## Kisliuk's coverage law for sticking through a precursor state

**Student:** A molecular beam hits a terrace on which a fraction $\theta$ of the adsorption sites is filled. A particle needs an empty site to chemisorb, and the empty fraction is $1-\theta$. Why isn't the sticking probability simply proportional to $1-\theta$?

**Lecturer:** Because a particle that lands on a filled site may get another try. Suppose it is first held weakly, in a precursor state, and can hop before its fate is decided. Then we have to count all its tries. Let me state the premises.

1. An arriving particle is trapped in the precursor state with probability $\alpha>0$. This $\alpha$ depends neither on $\theta$ nor on whether the site below is filled.
2. A trapped particle visits one site after another. Over an empty site it is an *intrinsic* precursor. That visit ends in chemisorption with probability $p_a>0$, in desorption with probability $p_d$, or in a hop to a next site with probability $1-p_a-p_d$.
3. Over a filled site it is an *extrinsic* precursor. That visit ends in desorption with probability $q_d>0$ or in a hop with probability $1-q_d$.
4. At every visit, the first included, the site is filled with probability $\theta$ and empty with probability $1-\theta$, independently of all earlier visits.
5. A chemisorbed particle fills one site and stays there. Precursors don't affect one another, and $\theta$ doesn't change during the life of one precursor.

The sticking probability $S(\theta)$ is the probability that an arriving particle ends up chemisorbed.

### One visit

**Student:** Then let me try a single visit. To chemisorb, the particle must find the site empty and then react.

**Lecturer:** Yes. By premises 2 and 4 the two probabilities multiply:

$$A=(1-\theta)\,p_a .$$

Desorption can happen over either kind of site. The two cases exclude each other, so their probabilities add:

$$D=(1-\theta)\,p_d+\theta\,q_d .$$

Whatever remains is a hop:

$$r=1-A-D .$$

**Student:** You have two hopping probabilities, one for each kind of site. Where did they go?

**Lecturer:** They are inside $r$. Adding the hops directly gives

$$(1-\theta)(1-p_a-p_d)+\theta(1-q_d)=1-(1-\theta)(p_a+p_d)-\theta q_d ,$$

and the right-hand side is $1-A-D$. Since the three outcomes over an empty site add up to one, and so do the two over a filled site, the hopping probabilities aren't separate parameters.

### All visits

**Student:** But the particle may hop any number of times. Don't we need to know its path?

**Lecturer:** Premise 4 removes the path from the problem. Each visit is a fresh draw with the same $A$, $D$ and $r$. To chemisorb at visit number $n$, the particle must hop $n-1$ times and then chemisorb. That has probability $r^{\,n-1}A$. Chemisorption at different visits are mutually exclusive events, so

$$S(\theta)=\alpha\sum_{n=1}^{\infty}r^{\,n-1}A .$$

**Student:** Does that sum converge? If the particle hops forever, we get no answer.

**Lecturer:** We need $r<1$, which means $A+D>0$. Written out,

$$A+D=(1-\theta)(p_a+p_d)+\theta q_d .$$

Both $p_a+p_d$ and $q_d$ are positive, and the weights $1-\theta$ and $\theta$ cannot vanish together. So $A+D>0$ for every $0\le\theta\le1$. The geometric series then gives

$$\sum_{n=1}^{\infty}r^{\,n-1}=\frac{1}{1-r}=\frac{1}{A+D},$$

and therefore

$$S(\theta)=\alpha\,\frac{A}{A+D}=\alpha\,\frac{(1-\theta)\,p_a}{(1-\theta)(p_a+p_d)+\theta\,q_d}.$$

**Student:** So the particle's fate is a contest between $A$ and $D$, and the hops merely postpone it.

**Lecturer:** At fixed $A$ and $D$, that is what the formula says. The coverage enters because it changes the ratio of $A$ to $D$.

### Dividing by the clean-surface value

**Lecturer:** On the clean surface $\theta=0$, and the same formula gives

$$S(0)=\alpha\,\frac{p_a}{p_a+p_d}.$$

This is positive, so we may divide by it:

$$\frac{S(\theta)}{S(0)}=\frac{(1-\theta)(p_a+p_d)}{(1-\theta)(p_a+p_d)+\theta\,q_d}.$$

Dividing numerator and denominator by $p_a+p_d$ yields

$$\boxed{\;\frac{S(\theta)}{S(0)}=\frac{1-\theta}{1-\theta+K\theta},\qquad K=\frac{q_d}{p_a+p_d}\;}$$

The trapping probability $\alpha$ has cancelled, and the three visit probabilities survive in the single combination $K$.

**Student:** Why is $p_a$ in the denominator of $K$? I'd have compared desorption with desorption, $q_d$ with $p_d$.

**Lecturer:** Look at what ends the precursor's wandering. Over an empty site it ends with probability $p_a+p_d$, over a filled site with probability $q_d$. So $K$ compares the two chances that a visit is the last one. You can see the effect in the mean number of visits. Visit $n$ takes place with probability $r^{\,n-1}$, so a trapped particle makes on average

$$m(\theta)=\sum_{n=1}^{\infty}r^{\,n-1}=\frac{1}{A+D}=\frac{1}{(p_a+p_d)(1-\theta+K\theta)}$$

visits, and $S=\alpha\,m(\theta)\,(1-\theta)\,p_a$. If $K<1$, the number of visits rises with coverage. It partly makes up for the shrinking fraction of empty sites.

**Student:** Partly? Could it overcompensate, so that sticking improves as the surface fills?

**Lecturer:** Not under these premises. Differentiate the boxed law:

$$\frac{d}{d\theta}\,\frac{S(\theta)}{S(0)}=\frac{-(1-\theta+K\theta)-(1-\theta)(K-1)}{(1-\theta+K\theta)^2}=-\frac{K}{(1-\theta+K\theta)^2}.$$

Since $K>0$, the slope is negative at every coverage. At $\theta=0$ it equals $-K$, and at $\theta=1$ it equals $-1/K$. A small $K$ thus means a flat start and a steep end.

### The Langmuir limit

**Student:** For $K=1$ the denominator is one, and I get $S(\theta)=S(0)(1-\theta)$. That's my first guess. So $K=1$ means that there is no mobile precursor?

**Lecturer:** It doesn't have to. $K=1$ says $q_d=p_a+p_d$, so the hopping probability is the same over filled and empty sites. The particle may still hop many times if that common probability is close to one. But its number of visits, $m=1/(p_a+p_d)$, no longer depends on coverage. The case without hops, $p_a+p_d=1$ and $q_d=1$, is one way to get $K=1$.

**Student:** Premise 4 still bothers me. If a particle hops off a filled site and comes straight back, the site is filled with certainty, not with probability $\theta$.

**Lecturer:** That is a fair objection, and premise 4 excludes such memory. An extreme case shows that it matters. Let every hop lead back to the same site. A particle over a filled site then never chemisorbs. One over an empty site does so with probability

$$p_a\sum_{n=1}^{\infty}(1-p_a-p_d)^{n-1}=\frac{p_a}{p_a+p_d}.$$

The site is empty with probability $1-\theta$, so $S(\theta)/S(0)=1-\theta$, whatever $K$ is. The gain from $K<1$ comes from reaching *new* sites.

**Student:** And in that extreme case the boxed law is still right for $K=1$. Coincidence?

**Lecturer:** No. For $K=1$ the chance of surviving a visit is $1-q_d$ over both kinds of site, so survival tells us nothing about which sites were met. It is then enough that the site at each visit is empty with probability $1-\theta$, even if the visits are correlated:

$$S(\theta)=\alpha\,(1-\theta)\,p_a\sum_{n=1}^{\infty}(1-q_d)^{n-1}=\alpha\,(1-\theta)\,\frac{p_a}{q_d}=S(0)\,(1-\theta).$$

The last step uses $q_d=p_a+p_d$. For $K\neq1$ our derivation does use the independence in premise 4.

### What "nearly constant" means

**Student:** For small $K$ people call the sticking nearly constant. But it drops to zero at $\theta=1$ for every $K>0$. How can that be called constant?

**Lecturer:** By naming a tolerance and a range. Ask for $S(\theta)\ge(1-\delta)S(0)$ with $0<\delta<1$. The denominator of the law is positive, so we may multiply by it:

$$1-\theta\ \ge\ (1-\delta)(1-\theta)+(1-\delta)K\theta .$$

Subtracting $(1-\delta)(1-\theta)$ leaves $\delta(1-\theta)\ge(1-\delta)K\theta$. Solving for $\theta$ gives

$$\theta\ \le\ \theta_\delta=\frac{\delta}{\delta+(1-\delta)K}.$$

For $K=1$ this is $\theta_\delta=\delta$. As $K\to0$ at fixed $\delta$, $\theta_\delta\to1$, so the flat range spreads over the whole coverage scale.

The smaller $K$ is, the longer the sticking stays near its clean-surface value, and the steeper its final drop to zero at $\theta=1$. The curves show the boxed law for fixed values of $K$ between 1 and 0.05, and each meets the horizontal line $1-\delta$, drawn for $\delta=$ 0.1, at its own $\theta_\delta$.

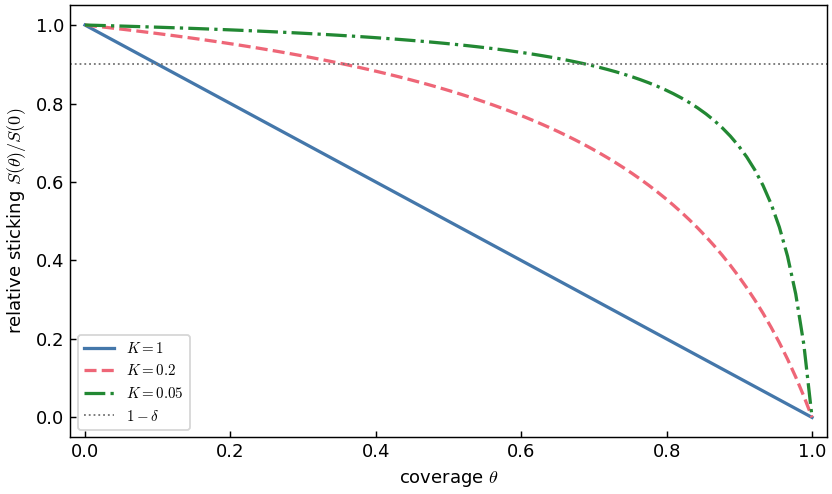

### From sticking to filling time

**Student:** How would the difference show up in a growth run?

**Lecturer:** In the time needed to fill the layer. Let $J$ be the constant number of particles arriving per area and time, and $N_s$ the number of sites per area. By premise 5 each chemisorbed particle fills one site and stays, so

$$N_s\frac{d\theta}{dt}=J\,S(\theta).$$

Start from the clean surface and separate the variables:

$$\frac{J\,S(0)}{N_s}\,t=\int_0^{\theta}\frac{1-\theta'+K\theta'}{1-\theta'}\,d\theta'
=\int_0^{\theta}\left(1-K+\frac{K}{1-\theta'}\right)d\theta' .$$

The second form holds because $1-\theta'+K\theta'=(1-K)(1-\theta')+K$. Integrating term by term gives

$$t(\theta)=\frac{N_s}{J\,S(0)}\Big[(1-K)\,\theta-K\ln(1-\theta)\Big],\qquad 0\le\theta<1 .$$

With strictly constant sticking, $S=S(0)$, the bracket would be $\theta$.

### Numerical illustration

**Student:** Then let's compare $K=1$ with $K=$ 0.05.

**Lecturer:** Take two model semiconductor surfaces that differ in $q_d$ alone. For both we assume $\alpha=$ 0.8, $p_a=$ 0.3, $p_d=$ 0.1 and a site density $N_s$ of 7 × 10¹⁴ cm⁻². The given flux $J$ is 10¹⁴ cm⁻² s⁻¹. From $q_d=K(p_a+p_d)$, the Langmuir surface has $q_d=$ 0.4 and the other has $q_d=$ 0.02. Both have the same clean-surface value, $S(0)=$ 0.60.

The boxed law gives these ratios $S(\theta)/S(0)$:

| $\theta$ | $K=1$ | $K=$ 0.05 |
|---|---|---|
| 0.2 | 0.800 | 0.988 |
| 0.5 | 0.500 | 0.952 |
| 0.8 | 0.200 | 0.833 |
| 0.9 | 0.100 | 0.690 |

**Student:** In the last row the same small fraction of sites is empty on both surfaces. What keeps the second one sticking?

**Lecturer:** The number of visits. At $\theta=$ 0.9 a trapped particle makes on average 2.50 visits on the Langmuir surface and 17.2 on the other.

**Student:** And the flat range?

**Lecturer:** For a tolerance $\delta=$ 0.1, the sticking stays within the tolerance up to $\theta_\delta=$ 0.100 for $K=1$ and up to $\theta_\delta=$ 0.690 for $K=$ 0.05.

**Student:** Then the time to fill the layer to $\theta=$ 0.9 should differ clearly.

**Lecturer:** It does. The Langmuir surface needs 26.9 s and the surface with $K=$ 0.05 needs 11.3 s, so the first takes 2.37 times as long. Strictly constant sticking would need 10.5 s. The surface with the small $K$ takes 7.8 percent longer than that, and the Langmuir surface 156 percent longer.